Dear colleague,

An error $\delta$ in a computed free-energy difference moves the predicted transition temperature by $\delta/\Delta S$, so a small transition entropy turns a small energy error into a large temperature error. Below I derive this law, its corrections and its limits, and apply it to a model of the hcp to fcc transition of cobalt.

\section*{Premises and conventions}

All energies, entropies and heat capacities are per atom, and the pressure is fixed. Differences mean the high-temperature phase minus the low-temperature phase, here fcc minus hcp. The reference difference $\Delta G(T)$ vanishes at $T_t$. There the entropy difference is $\Delta S>0$, the enthalpy difference is $\Delta H=T_t\Delta S$, and the heat-capacity difference is $\Delta C_p$. My calculation yields $\Delta G(T)+\delta$, with $\delta$ independent of temperature. A positive $\delta$ therefore penalises the high-temperature phase.

I take $\Delta C_p$ as constant between $T_t$ and the shifted crossing $T$. The entropy difference is then $\Delta S(T)=\Delta S+\Delta C_p\ln(T/T_t)$, and integrating $d\Delta G/dT=-\Delta S(T)$ from $T_t$ gives
\begin{equation}
\Delta G(T)=-\Delta S\,(T-T_t)-\Delta C_p\left[T\ln\frac{T}{T_t}-T+T_t\right].
\label{eq:dg}
\end{equation}

\section*{Dimensional analysis}

The problem contains five quantities: the shift $T-T_t$, and $T_t$, $\delta$, $\Delta S$, $\Delta C_p$. Energy and temperature are two independent dimensions, so three dimensionless groups remain:
\begin{equation}
u=\frac{T-T_t}{T_t},\qquad
\varepsilon=\frac{\delta}{T_t\Delta S}=\frac{\delta}{\Delta H},\qquad
\kappa=\frac{\Delta C_p}{\Delta S}.
\end{equation}
With $t=T/T_t=1+u$, the condition $\Delta G(T)+\delta=0$ becomes
\begin{equation}
f(t)=\varepsilon,\qquad f(t)=t-1+\kappa\,h(t),\qquad h(t)=t\ln t-t+1.
\label{eq:master}
\end{equation}
The error thus enters as a fraction of the transition enthalpy. Differentiating gives $f'(t)=1+\kappa\ln t$, or in ordinary units
\begin{equation}
\frac{dT}{d\delta}=\frac{1}{\Delta S(T)}.
\label{eq:sens}
\end{equation}
The sensitivity is set by the entropy difference at the shifted crossing.

For $\kappa>0$, put $t=e^{\,y+1-1/\kappa}$ in \eqref{eq:master}. This leaves $y\,e^{y}=z$, which the Lambert function $W$ solves:
\begin{equation}
t=\exp\left[1-\frac1\kappa+W(z)\right],\qquad
z=\frac{\varepsilon+1-\kappa}{\kappa}\,e^{1/\kappa-1}.
\label{eq:lambert}
\end{equation}
The principal branch, $W\ge-1$, contains the original crossing $t=1$ at $\varepsilon=0$.

\section*{Small errors}

For small $u$, $h=u^2/2-u^3/6+\dots$. Inverting \eqref{eq:master} order by order gives
\begin{equation}
u=\varepsilon-\frac{\kappa}{2}\varepsilon^2
+\left(\frac{\kappa^2}{2}+\frac{\kappa}{6}\right)\varepsilon^3+O(\varepsilon^4).
\label{eq:small}
\end{equation}
In ordinary units, with $x=\delta/\Delta S$, the first two terms read
\begin{equation}
T-T_t=x-\frac{\Delta C_p}{2T_t\Delta S}\,x^2+O(x^3),\qquad
x=\frac{\delta}{\Delta S}=\frac{T_t\,\delta}{\Delta H}.
\label{eq:main}
\end{equation}
The second term is smaller than the first by the factor $|\kappa\varepsilon|/2$. When $\kappa>0$, $h\ge0$ implies $u\le\varepsilon$: the linear estimate never lies below the full crossing temperature.

Three scalings follow from \eqref{eq:main}:
\begin{itemize}
\item For large $\Delta S$ at fixed $\delta$, $T_t$ and $\Delta C_p$, the shift falls as $1/\Delta S$, and its relative correction falls as $1/\Delta S^2$.
\item For large $T_t$ at fixed $\delta$, $\Delta S$ and $\Delta C_p$, the shift tends to $\delta/\Delta S$, with a correction proportional to $1/T_t$.
\item At fixed $\Delta H$ instead of fixed $\Delta S$, the leading shift is proportional to $T_t$.
\end{itemize}

\section*{Small and large heat-capacity difference}

Let $\kappa\to0$ at fixed $\varepsilon>-1$. At zeroth order $t=1+\varepsilon$, and one step of perturbation theory in $\kappa$ gives
\begin{equation}
u=\varepsilon-\kappa\left[(1+\varepsilon)\ln(1+\varepsilon)-\varepsilon\right]+O(\kappa^2).
\label{eq:smallk}
\end{equation}
This form needs no small $\varepsilon$.

Let $\kappa\to\infty$ at fixed $\varepsilon>0$. Now $u$ is small, but the quadratic term $\kappa u^2/2$ dominates the linear one. The leading solution is $s=\sqrt{2\varepsilon/\kappa}$. Inserting $u=s+d$ and keeping the next order gives $s+\kappa s d-\kappa s^3/6=0$, hence
\begin{equation}
u=\sqrt{\frac{2\varepsilon}{\kappa}}-\frac{1}{\kappa}\left(1-\frac{\varepsilon}{3}\right)+O(\kappa^{-3/2}).
\label{eq:largek}
\end{equation}
The shift now grows as the square root of the error. The linear law and the square root intersect at $\varepsilon=2/\kappa$, that is, at
\begin{equation}
\delta_\times=\frac{2T_t(\Delta S)^2}{\Delta C_p}.
\end{equation}
There $u=2/\kappa$ on either asymptote, so this crossover lies in the range of small $u$ if $\kappa\gg1$.

The limit $\Delta S\to0$ at fixed $\delta>0$, $T_t$ and $\Delta C_p>0$ is slightly different, because $\varepsilon$ grows along with $\kappa$. Define $\eta=\delta/(T_t\Delta C_p)$ and divide \eqref{eq:master} by $\kappa$. The result is $(t-1)/\kappa+h(t)=\eta$, and since $h'(t)=\ln t$,
\begin{equation}
t=t_0-\frac{1}{\kappa}\,\frac{t_0-1}{\ln t_0}+O(\kappa^{-2}),\qquad h(t_0)=\eta,\quad t_0>1.
\label{eq:smalls}
\end{equation}
The shift stays finite as the transition entropy vanishes, because the entropy difference builds up again above $T_t$.

\section*{Large positive errors}

Take $\kappa>0$ fixed and $\varepsilon\to\infty$. The same limit is reached by lowering $T_t$ at fixed $\delta>0$, $\Delta S$ and $\Delta C_p$. Equation \eqref{eq:lambert} can be written $t=(\varepsilon+1-\kappa)/(\kappa W)$. With $L=\ln z$, the relation $W+\ln W=L$ gives
\begin{equation}
t=\frac{\varepsilon+1-\kappa}{\kappa L}
\left[1+\frac{\ln L}{L}+O\!\left(\frac{\ln^2L}{L^2}\right)\right].
\label{eq:largee}
\end{equation}
The growth is linear, reduced by a logarithm. A natural crossover is the point where the sensitivity \eqref{eq:sens} has halved. There $\kappa\ln t=1$, and
\begin{equation}
t_{1/2}=e^{1/\kappa},\qquad
\varepsilon_{1/2}=(2-\kappa)e^{1/\kappa}-1+\kappa.
\label{eq:half}
\end{equation}

\section*{Negative errors and the loss of the transition}

Lowering the crossing for $\kappa>0$ lowers $\Delta S(T)$ and raises the sensitivity. It has doubled where $\kappa\ln t=-1/2$:
\begin{equation}
t_2=e^{-1/(2\kappa)},\qquad
\varepsilon_2=\left(\tfrac12-\kappa\right)e^{-1/(2\kappa)}-1+\kappa.
\label{eq:double}
\end{equation}
It diverges where $\Delta S(T)=0$, which is the minimum of $f$:
\begin{equation}
t_*=e^{-1/\kappa},\qquad
\varepsilon_*=-1+\kappa\left(1-e^{-1/\kappa}\right).
\label{eq:threshold}
\end{equation}
For $\varepsilon<\varepsilon_*$ no crossing exists, and the computed high-temperature phase is the stable one of the two at every temperature in the model. As $\kappa\to0$, $\varepsilon_*\to-1$: an error equal to minus the transition enthalpy removes the transition.

Just above the threshold, expanding $f$ to third order about its minimum gives
\begin{equation}
t=t_*+r+\frac{r^2}{6t_*}+O(r^3),\qquad
r=\sqrt{\frac{2t_*(\varepsilon-\varepsilon_*)}{\kappa}}.
\label{eq:near}
\end{equation}
For $\kappa<0$ the same $t_*$ and $\varepsilon_*$ mark a maximum of $f$, with $t_*>1$ and $\varepsilon_*>0$. It is then a positive error above $\varepsilon_*$ that removes the crossing.

\section*{Numbers for the cobalt model}

I assume $T_t=$ 700 K, $\Delta S=$ 0.08 $k_B$ and $\Delta C_p=$ 0.04 $k_B$ per atom. These are parameters of a model, and so are the results that rest on them. They give $\Delta H=$ 4.83 meV per atom and $\kappa=$ 0.500.

A transition with $\Delta S=1\,k_B$ would shift by 11.6 K for an error of 1 meV per atom. In the cobalt model the same error gives a linear shift of 145 K. The second-order term changes this by −7.51 K. The following table lists the crossing temperatures in K, with $\delta$ in meV per atom.

\begin{center}
\begin{tabular}{rrrr}
$\delta$ & linear & second order & full, eq.~\eqref{eq:lambert}\\
\hline
−2 & 409.9 & 379.8 & 359.4\\
−1 & 554.9 & 547.4 & 545.7\\
1 & 845.1 & 837.5 & 838.6\\
2 & 990.1 & 960.1 & 967.3\\
5 & 1425 & 1237 & 1317
\end{tabular}
\end{center}

The crossovers are strongly asymmetric. On the positive side the sensitivity halves at $\delta=$ 51.1 meV, where the crossing has moved to 5172 K. On the negative side it doubles at −2.41 meV and 258 K. The crossing disappears at −2.74 meV, when it has reached 94.7 K. The square-root regime \eqref{eq:largek} does not open in this model, because it requires $\kappa\gg1$ and $\kappa$ is below one.

The full curve touches the linear law at $T_t$, lies above it on both sides, and flattens towards low temperature into a minimum, below which no error gives a crossing. Plotted is the error that places the crossing at $T$, $\delta=T_t\,\Delta S\,f(T/T_t)$ from \eqref{eq:master}, with $T_t=$ 700 K, $\Delta S=$ 0.08 $k_B$ and $\Delta C_p=$ 0.04 $k_B$ per atom held fixed. The slope of the full curve is $\Delta S(T)$, so it vanishes at the minimum and is negative to the left of it.

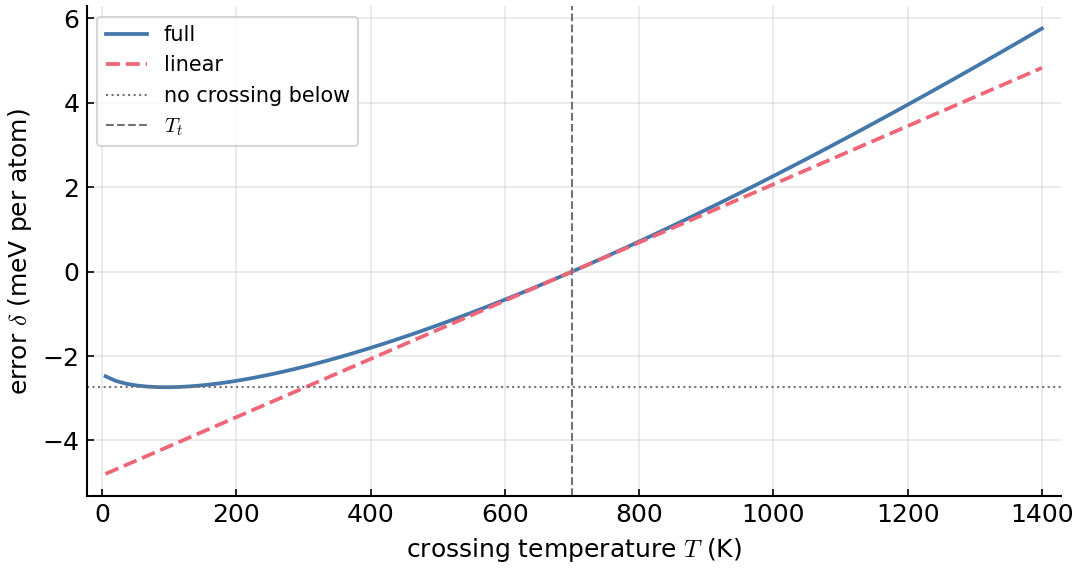

\section*{Using your measurement}

Equation \eqref{eq:master} can be read backwards without solving anything. If you measure $T_t$, $\Delta S$ and $\Delta C_p$, and I compute a crossing at $T_c$, my free-energy error under the premises above is
\begin{equation}
\delta=T_t\,\Delta S\;f\!\left(\frac{T_c}{T_t}\right).
\label{eq:inverse}
\end{equation}
The same formula sets an accuracy target. To place the model transition within 50 K of $T_t$, the error must lie between −0.338 and 0.351 meV per atom. The negative side is the tighter one, since for $\kappa>0$ the sum $f(1+u)+f(1-u)=\kappa\,[h(1+u)+h(1-u)]$ is positive.

A measured $\Delta S$ therefore fixes the leading accuracy my energies need, and a measured $\Delta C_p$ fixes how that requirement differs between the two directions.

Yours sincerely